# Why the via stays in transverse tension, and why a stiffer surrounding solid lowers its von Mises stress

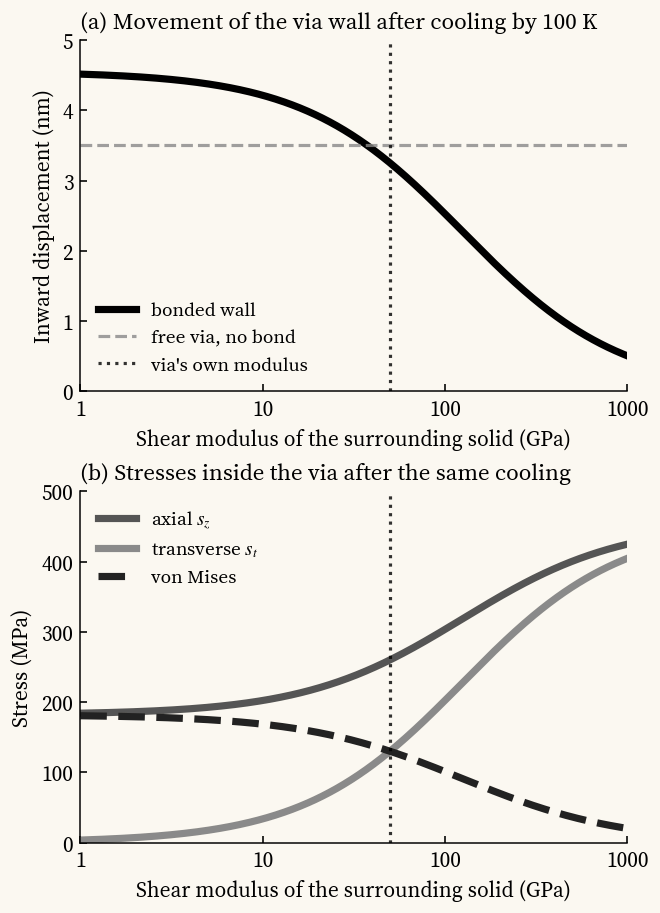

You read the crossing in (a) as the point where the transverse stress changes sign: compression to its left, where the wall moves in further than a free via would, and tension to its right. You then took the rising solid curves in (b) to mean that a stiffer surrounding solid brings the via closer to yield. Both readings change once the displacement is measured from the right reference.

**1. The dashed line in (a) is a via free in every direction.**
The model is a long, linear elastic via, perfectly bonded into a much wider solid. Displacements are counted from that solid after its own contraction. With a misfit strain of 0.0014 and a radius of 2500 nm, a free via shrinks inward by 3.5 nm. The bonded via is not free in length, though: the wide surroundings hold it, even at the soft end of the axis.

**2. The left end of the black curve gives the reference you need.**
A via held at full length is stretched axially by 0.0014, so it narrows further by Poisson contraction. With $\nu=0.3$ and no resistance from the wall, its surface would move in by

$$3.5\ \text{nm}\times(1+0.3)=4.55\ \text{nm}.$$

The black curve starts just below this value and only falls. The wall therefore always holds the via wider than it would be with free sides, which means transverse tension throughout.

The size follows too. At fixed length, the transverse stress changes by $2(\lambda+\mu)=250$ GPa per unit of transverse strain, where $\lambda=75$ GPa and $\mu=50$ GPa are the via's Lamé constants. Divided by the radius, this is 100 MPa per nm. With $u$ the inward displacement in nm,

$$s_t=100\,(4.55-u)\ \text{MPa}.$$

At your crossing, $u=3.5$ and $s_t=105$ MPa. Drop straight down from the crossing to the light grey curve in (b) to check. The via there has exactly its free width, so its transverse elastic strain is zero, yet its transverse stress is not. The axial stretch supplies all of it, through $\lambda\times0.0014$.

**3. The dashed curve in (b) is the black curve in (a), in other units.**
The von Mises stress here is the difference $s_z-s_t$. The misfit is equal in all directions, so it drops out of that difference. What remains is the difference between the total strains: zero along the via and $-u/a$ across it, where $a$ is the radius. Hence

$$\sigma_{\rm vM}=2\mu\,\frac{u}{a}=40\,u\ \text{MPa}.$$

Try it at 100 GPa: read the displacement in (a), multiply by 40, and compare with the dashed curve below. The wall movement is thus a direct gauge of the shear loading in the metal. A stiffer surrounding solid reduces that movement, and the von Mises stress falls with it.

**4. The solid curves in (b) show what stiffness does instead.**
Towards the right they rise, but they also close up. The stress state approaches equal tension in all directions, which the von Mises criterion does not count towards yield. So for the same misfit and the same cooling, the long section of the via is closest to yield at the *left* of the plot, where both solid curves are lowest.

The stiff side has its own cost. The transverse stress is also the radial pull on the bonded wall. Compare the light grey curve at the dotted line with its value at the right edge: the pull on the bond roughly triples, while the von Mises stress drops to less than a sixth. If you are choosing a surrounding material, "higher stress" is therefore too coarse a criterion. Plastic flow in the via and opening of the interface respond to stiffness in opposite directions.

One restriction matters if you use this for yield: the curves describe metal far from the via ends. Near a free face, shear at the wall can start yielding after less cooling than the dashed curve suggests.